## Appendix: Point heating of an arbitrarily cut anisotropic crystal

### Statement and conventions

A homogeneous crystal fills the half-space $z>0$, with $z$ measured inward from its flat surface and $\mathbf n$ the unit vector along $+z$. Its conductivity $K$ is a constant, symmetric, positive definite tensor whose principal axes may have any orientation relative to $\mathbf n$. A steady power $P$ enters at the surface point $\mathbf r=0$. The rest of the surface is insulated. $T$ denotes the temperature rise above the value far away, and the heat flux is $\mathbf q=-K\nabla T$.

The rise satisfies four conditions:

1. $\nabla\cdot(K\nabla T)=0$ for $z>0$.
2. $\mathbf n\cdot\mathbf q=0$ on $z=0$, except at the origin.
3. The heat crossing every half-surface that encloses the origin inside the crystal is $P$, and near the origin $|T|$ is bounded by a multiple of $1/|\mathbf r|$.
4. $T\to0$ as $|\mathbf r|\to\infty$.

With the abbreviation

$$R(\mathbf r)=\sqrt{\mathbf r\cdot K^{-1}\cdot\mathbf r},$$

the result is

$$\boxed{T(\mathbf r)=\frac{P}{2\pi\sqrt{\det K}\;R(\mathbf r)}}$$

for every orientation of the crystal. The first derivation obtains it from the field of a source in unbounded crystal. The second solves the half-space problem directly, one surface wavevector at a time.

### First derivation: stretched coordinates and a radial flux

**The unbounded crystal.** Let $T_\infty$ be the rise due to a source $P$ at the origin of a crystal that fills all space:

$$-\nabla\cdot(K\nabla T_\infty)=P\,\delta(\mathbf r).$$

Since $K$ is symmetric and positive definite, it has a symmetric positive definite square root $K^{1/2}$. Define new coordinates $\mathbf u$ by $\mathbf r=K^{1/2}\mathbf u$. The chain rule gives $\nabla=K^{-1/2}\nabla_u$, so

$$\nabla\cdot(K\nabla)=\nabla_u\cdot K^{-1/2}KK^{-1/2}\nabla_u=\nabla_u^2 .$$

The volume elements are related by $d^3r=\sqrt{\det K}\,d^3u$, and hence $\delta(\mathbf r)=\delta(\mathbf u)/\sqrt{\det K}$. The problem becomes

$$-\nabla_u^2T_\infty=\frac{P}{\sqrt{\det K}}\,\delta(\mathbf u).$$

The decaying solution of $-\nabla_u^2G=\delta(\mathbf u)$ is $G=1/(4\pi|\mathbf u|)$. Because $|\mathbf u|^2=\mathbf r\cdot K^{-1}\cdot\mathbf r=R^2$,

$$T_\infty(\mathbf r)=\frac{P}{4\pi\sqrt{\det K}\;R(\mathbf r)} .$$

**Direction of the flux.** Differentiation of $R^2$ gives $\nabla R=K^{-1}\mathbf r/R$, so $\nabla(1/R)=-K^{-1}\mathbf r/R^3$. Multiplication by $-K$ cancels the inverse tensor:

$$\mathbf q_\infty=-K\nabla T_\infty=\frac{P}{4\pi\sqrt{\det K}}\,\frac{\mathbf r}{R^3}.$$

The flux points along $\mathbf r$, although the temperature gradient points along $-K^{-1}\mathbf r$. On the plane $z=0$ we have $\mathbf n\cdot\mathbf r=0$, and therefore $\mathbf n\cdot\mathbf q_\infty=0$ there. This holds for any plane through the source, whatever the directions of the principal axes.

**Cutting the crystal.** Since no heat crosses $z=0$ away from the source, the crystal can be divided along this plane and both faces insulated without changing the field. The flux obeys $\mathbf q_\infty(-\mathbf r)=-\mathbf q_\infty(\mathbf r)$, so the two halves of a sphere about the origin carry equal outward power, $P/2$ each. A half-space that receives $P$ thus has twice the field:

$$T=2T_\infty=\frac{P}{2\pi\sqrt{\det K}\;R}.$$

The power balance can also be written as an integral over the directions $\mathbf s$ of the inward hemisphere. The condition that the doubled flux carries $P$ reads

$$\int_{\mathbf n\cdot\mathbf s>0}\frac{d\Omega}{(\mathbf s\cdot K^{-1}\cdot\mathbf s)^{3/2}}=2\pi\sqrt{\det K}.$$

**Uniqueness.** Let $D$ be the difference of two solutions of the four conditions. In the coordinates $\mathbf u$ it is harmonic in a half-space bounded by the plane $\mathbf m\cdot\mathbf u=0$, with $\mathbf m=K^{1/2}\mathbf n$. The insulation condition becomes

$$0=\mathbf n\cdot K\nabla D=\mathbf m\cdot\nabla_uD ,$$

which is a zero normal derivative on that plane. Even reflection across the plane therefore extends $D$ to a function harmonic everywhere except possibly at the origin. Near the origin it is bounded by a multiple of $1/|\mathbf u|$, so it equals $A/|\mathbf u|$ plus a function harmonic at the origin. The two solutions carry the same power, so $D$ carries none, and $A=0$. The extended $D$ is then harmonic in all space and vanishes at infinity. By Liouville's theorem it is zero.

### Second derivation: surface wavevectors

**Block form.** Write $\mathbf r=(\boldsymbol\rho,z)$, where $\boldsymbol\rho$ has the two components along the surface, and

$$K=\begin{pmatrix}A&\mathbf b\\ \mathbf b^{\mathsf T}&c\end{pmatrix}.$$

Here $A$ is the $2\times2$ block along the surface, $\mathbf b=(K_{xz},K_{yz})$ couples lateral and normal directions, and $c=K_{zz}>0$. The Fourier convention is

$$T(\boldsymbol\rho,z)=\int\frac{d^2k}{4\pi^2}\,\hat T(\mathbf k,z)\,e^{i\mathbf k\cdot\boldsymbol\rho}.$$

**Decay with depth.** Put $\alpha=\mathbf k\cdot A\cdot\mathbf k$ and $\beta=\mathbf k\cdot\mathbf b$. Condition 1 becomes

$$c\,\hat T''+2i\beta\,\hat T'-\alpha\,\hat T=0,$$

with primes for $d/dz$. The trial form $e^{-\lambda z}$ gives $c\lambda^2-2i\beta\lambda-\alpha=0$, with roots

$$\lambda=\frac{i\beta\pm s}{c},\qquad s=\sqrt{c\alpha-\beta^2}.$$

For $\mathbf k\neq0$ the radicand is positive. To see this, apply the positive definite form $K$ to the vector $(\mathbf k,-\beta/c)$, which gives $\alpha-\beta^2/c>0$. The upper sign yields the solution that decays with depth.

**Surface condition.** Conditions 2 and 3 together prescribe the inward flux $q_z(\boldsymbol\rho,0)=P\,\delta(\boldsymbol\rho)$, whose transform is $P$. The transformed flux is

$$\hat q_z(\mathbf k,0)=-(i\beta\hat T+c\hat T')=(c\lambda-i\beta)\hat T(\mathbf k,0)=s\,\hat T(\mathbf k,0).$$

The imaginary coupling terms cancel, and $\hat T(\mathbf k,0)=P/s$. At depth $z$,

$$\hat T(\mathbf k,z)=\frac{P}{s}\,e^{-sz/c}\,e^{-i\mathbf k\cdot\mathbf b z/c}.$$

The last factor is a lateral shift. With $\boldsymbol\rho'=\boldsymbol\rho-\mathbf bz/c$,

$$T=\frac{P}{4\pi^2}\int d^2k\,\frac{e^{i\mathbf k\cdot\boldsymbol\rho'}e^{-sz/c}}{s}.$$

**Removing the lateral anisotropy.** Define $S=A-\mathbf b\mathbf b^{\mathsf T}/c$ and $M=cS$. Then $s^2=\mathbf k\cdot M\cdot\mathbf k$, and $M$ is positive definite by the inequality above. Substitute $\mathbf k=M^{-1/2}\mathbf p$, so that $s=|\mathbf p|=p$ and $d^2k=d^2p/\sqrt{\det M}$. With $\mathbf w=M^{-1/2}\boldsymbol\rho'$, $w=|\mathbf w|$ and $\zeta=z/c$,

$$T=\frac{P}{4\pi^2\sqrt{\det M}}\int_0^{2\pi}d\varphi\int_0^\infty dp\;e^{-p(\zeta-iw\cos\varphi)} .$$

The factor $p$ of the area element has cancelled $1/s$. For $\zeta>0$ the radial integral is $1/(\zeta-iw\cos\varphi)$. Its imaginary part changes sign under $\varphi\to\pi-\varphi$ and integrates to zero. The real part, with $t=\tan\varphi$ on each of four equal quadrants, gives

$$\int_0^{2\pi}\frac{\zeta\,d\varphi}{\zeta^2+w^2\cos^2\varphi}=4\int_0^\infty\frac{\zeta\,dt}{\zeta^2t^2+\zeta^2+w^2}=\frac{2\pi}{\sqrt{\zeta^2+w^2}} .$$

Therefore

$$T=\frac{P}{2\pi\sqrt{\det M}\,\sqrt{w^2+z^2/c^2}} .$$

**Return to the full tensor.** The factorisation

$$K=\begin{pmatrix}1&\mathbf b/c\\0&1\end{pmatrix}\begin{pmatrix}S&0\\0&c\end{pmatrix}\begin{pmatrix}1&0\\\mathbf b^{\mathsf T}/c&1\end{pmatrix}$$

is verified by multiplication. Its outer factors have unit determinant, so $\det K=c\det S$. Since $M$ is a $2\times2$ matrix, $\det M=c^2\det S=c\det K$. The inverse of the first factor sends $(\boldsymbol\rho,z)$ to $(\boldsymbol\rho',z)$, and so

$$R^2=\boldsymbol\rho'\cdot S^{-1}\cdot\boldsymbol\rho'+\frac{z^2}{c}.$$

Because $w^2=\boldsymbol\rho'\cdot S^{-1}\cdot\boldsymbol\rho'/c$, it follows that $w^2+z^2/c^2=R^2/c$. Insertion gives

$$T=\frac{P}{2\pi\sqrt{c\det K}}\,\frac{\sqrt c}{R}=\frac{P}{2\pi\sqrt{\det K}\;R}.$$

The factors of $c$ cancel, and the boxed result is recovered for $z>0$. Continuity extends it to surface points with $\boldsymbol\rho\neq0$.

### Two consequences

**Rise along a ray.** Let $\mathbf e$ be a unit vector into the crystal or along its surface, and choose temporary axes with the first along $\mathbf e$. Then $\mathbf e\cdot K^{-1}\cdot\mathbf e$ is the first diagonal element of $K^{-1}$, which equals $\det K_\perp/\det K$. Here $K_\perp$ is the $2\times2$ block of $K$ perpendicular to $\mathbf e$. Hence

$$T(r\mathbf e)=\frac{P}{2\pi r\sqrt{\det K_\perp}} .$$

At fixed $K_\perp$, the rise along a ray does not depend on the conductivity component $\mathbf e\cdot K\cdot\mathbf e$ along that ray. On the surface $x$ axis, for example, $\det K_\perp=K_{yy}K_{zz}-K_{yz}^2$.

**Hottest point at a given depth.** The block form of $R^2$ is smallest at fixed $z$ when $\boldsymbol\rho'=0$. The hottest point at depth $z$ is therefore displaced from the source by

$$\boldsymbol\rho_{\max}=\frac{\mathbf b}{c}\,z,\qquad T_{\max}(z)=\frac{P\sqrt c}{2\pi\sqrt{\det K}\;z}.$$

The displacement vanishes when $\mathbf b=0$, that is, when the surface normal is a principal axis.

### Worked case: a small metal pad

A black phosphorus crystal heated by a small metal pad is represented here by a model crystal. Its assumed principal conductivities are $k_1=$ 80 W/(m K), $k_2=$ 30 W/(m K) and $k_3=$ 4 W/(m K). The numerical results belong to this model.

The orientation is set by two angles, $\phi=$ 30° and $\theta=$ 40°. The crystal is first turned by $\phi$ about its third axis, which initially lies along $z$, and then by $\theta$ about the surface $x$ axis. The columns of

$$Q=\begin{pmatrix}\cos\phi&-\sin\phi&0\\ \cos\theta\sin\phi&\cos\theta\cos\phi&-\sin\theta\\ \sin\theta\sin\phi&\sin\theta\cos\phi&\cos\theta\end{pmatrix}$$

are the principal directions in surface coordinates, and $K=Q\,\mathrm{diag}(k_1,k_2,k_3)\,Q^{\mathsf T}$. Its components in W/(m K) are:

| | $x$ | $y$ | $z$ |
|---|---|---|---|
| $x$ | 67.5 | 16.6 | 13.9 |
| $y$ | 16.6 | 26.6 | 19.0 |
| $z$ | 13.9 | 19.0 | 19.9 |

The pad is a disc of radius $a=$ 0.5 µm that delivers $P=$ 1 mW through its footprint. The point-source rise at distance or depth $d=$ 20 µm is:

| Position | Rise in K |
|---|---|
| Surface, distance $d$ along $x$ | 0.610 |
| Surface, distance $d$ along $y$ | 0.235 |
| Depth $d$, directly below the pad centre | 0.204 |
| Depth $d$, hottest point | 0.362 |

The hottest point at this depth lies at $x=$ 14.0 µm and $y=$ 19.0 µm.

The temperature peak moves farther sideways from the pad centre and becomes lower as the depth increases. The curves show the point-source rise at depths of 10, 20 and 40 µm, along lateral lines that are parallel to $\mathbf b$ and pass directly below the pad centre. The power $P=$ 1 mW, the principal conductivities and the crystal orientation are held fixed.

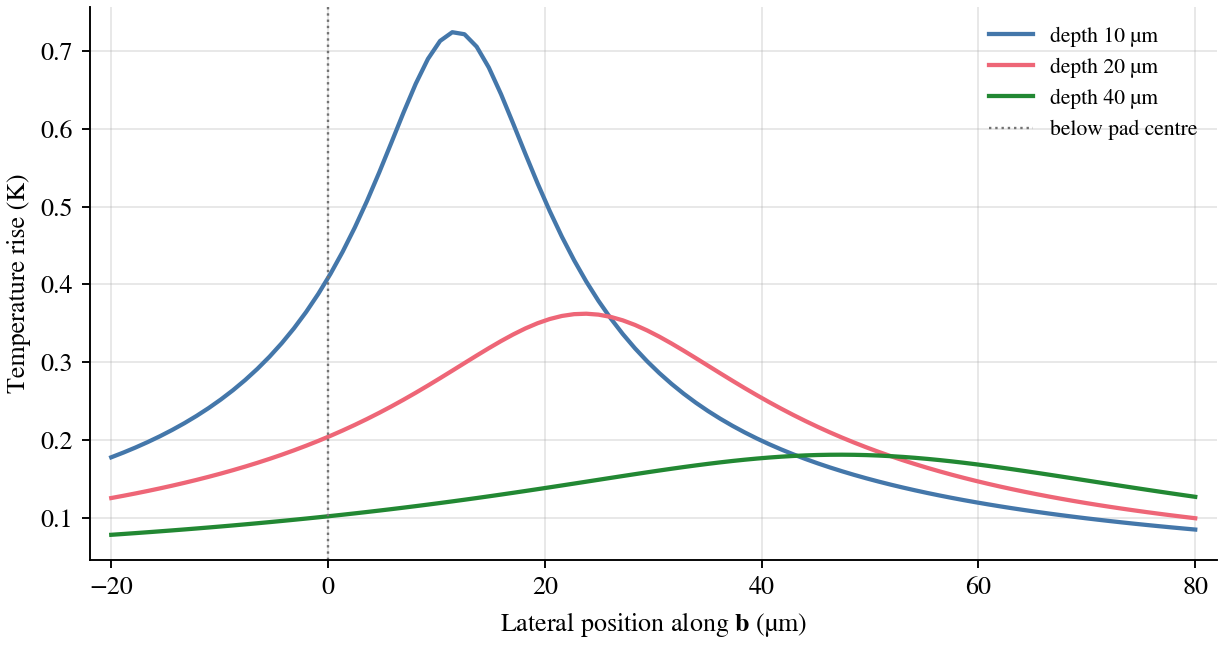

**From point to pad.** The finite pad can be bounded without knowledge of how its flux is distributed. Let $f(\mathbf r')\ge0$ be the inward flux over the footprint, with integral $P$. Linearity gives

$$T_{\rm pad}(\mathbf r)=\int\frac{f(\mathbf r')\,d^2r'}{2\pi\sqrt{\det K}\;R(\mathbf r-\mathbf r')}.$$

The function $R$ is a norm, so $|R(\mathbf r-\mathbf r')-R(\mathbf r)|\le R(\mathbf r')$. Within the disc, $R(\mathbf r')\le a\sqrt{\mu}$, where $\mu$ is the larger eigenvalue of the surface block of $K^{-1}$. With $\varepsilon=a\sqrt\mu/R(\mathbf r)<1$,

$$\frac{T(\mathbf r)}{1+\varepsilon}\le T_{\rm pad}(\mathbf r)\le\frac{T(\mathbf r)}{1-\varepsilon}.$$

For the surface point on the $x$ axis, $\varepsilon=$ 0.0652. The rise there lies between 0.573 K and 0.653 K for every such flux distribution.

### What each route assumes

Both derivations use steady conduction by Fourier's law, with a conductivity that is symmetric, positive definite and independent of position and temperature. Both take a flat surface, insulated outside the source, and a crystal that extends without limit laterally and in depth.

**The first derivation** also uses:

- the decaying point-source solution of Poisson's equation in unbounded space;
- a source located on the insulated plane. For a source at $\mathbf r_0$ inside the crystal, the unbounded flux is parallel to $\mathbf r-\mathbf r_0$. Its normal component on the surface is then proportional to $-\mathbf n\cdot\mathbf r_0\neq0$, and the cut would change the field;
- inversion symmetry of the unbounded field, which divides the power equally between the halves.

Its uniqueness argument uses the stated bound near the source and the decay at infinity.

**The second derivation** also uses:

- a Fourier representation along the surface, which separates the wavevectors because $K$ and the boundary condition do not vary laterally;
- decay with depth of each component with $\mathbf k\neq0$, which selects one of the two roots;
- a surface source expressed as a prescribed inward flux. A distributed flux with transform $\hat f(\mathbf k)$ replaces $P$ by $\hat f(\mathbf k)$ in the same solution.

It requires neither the field of the unbounded crystal nor the radial direction of the flux. The radial flux follows from its result by differentiation.